A uniform vector potential $A$ shifts every Bloch state's energy from $\varepsilon(k)$ to $\varepsilon(k+A)$. Summed over a full band, the shift changes nothing, so the current per cell $J$ must vanish. Use that as a calibration point when reading response against filling. Here the curves come from a one-dimensional model crystal of independent electrons with a nonlocal potential, their occupations held fixed while $A$ is applied. $W$ is the potential's second-order coupling to $A$; the orange curve omits it but keeps the first-order one.

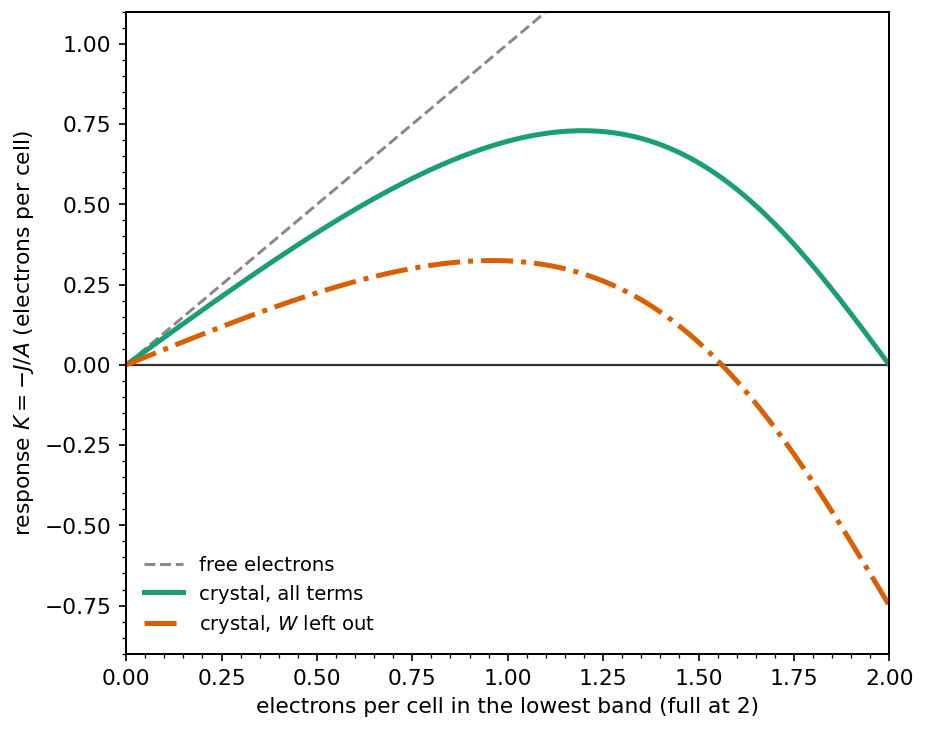

**1. Calibrate.** At the right edge, teal reaches zero and orange ends near $-0.75$. Two electrons are missing $0.75$ between them, so $\langle W\rangle\approx0.375$ each.

**2. Scale.** If $\langle W\rangle$ hardly varies along the band, the gap between the curves at filling $n$ is

$$K_{\rm all}-K_{\text{no }W}\approx0.375\,n .$$

**3. Test.** Find where orange crosses zero inside the band. Multiply that filling by $0.375$, then read the teal height directly above. The two agree within reading accuracy: this "zero" is a metal's Drude weight, cancelled by an error.

**4. Transfer.** Suppose another crystal's curve without $W$ ends at $+0.40$ for a full band. What correction does it need at $n=1$, if $\langle W\rangle$ is again nearly constant?

*Answer:* $-0.20$; the omission now overstates the Drude weight.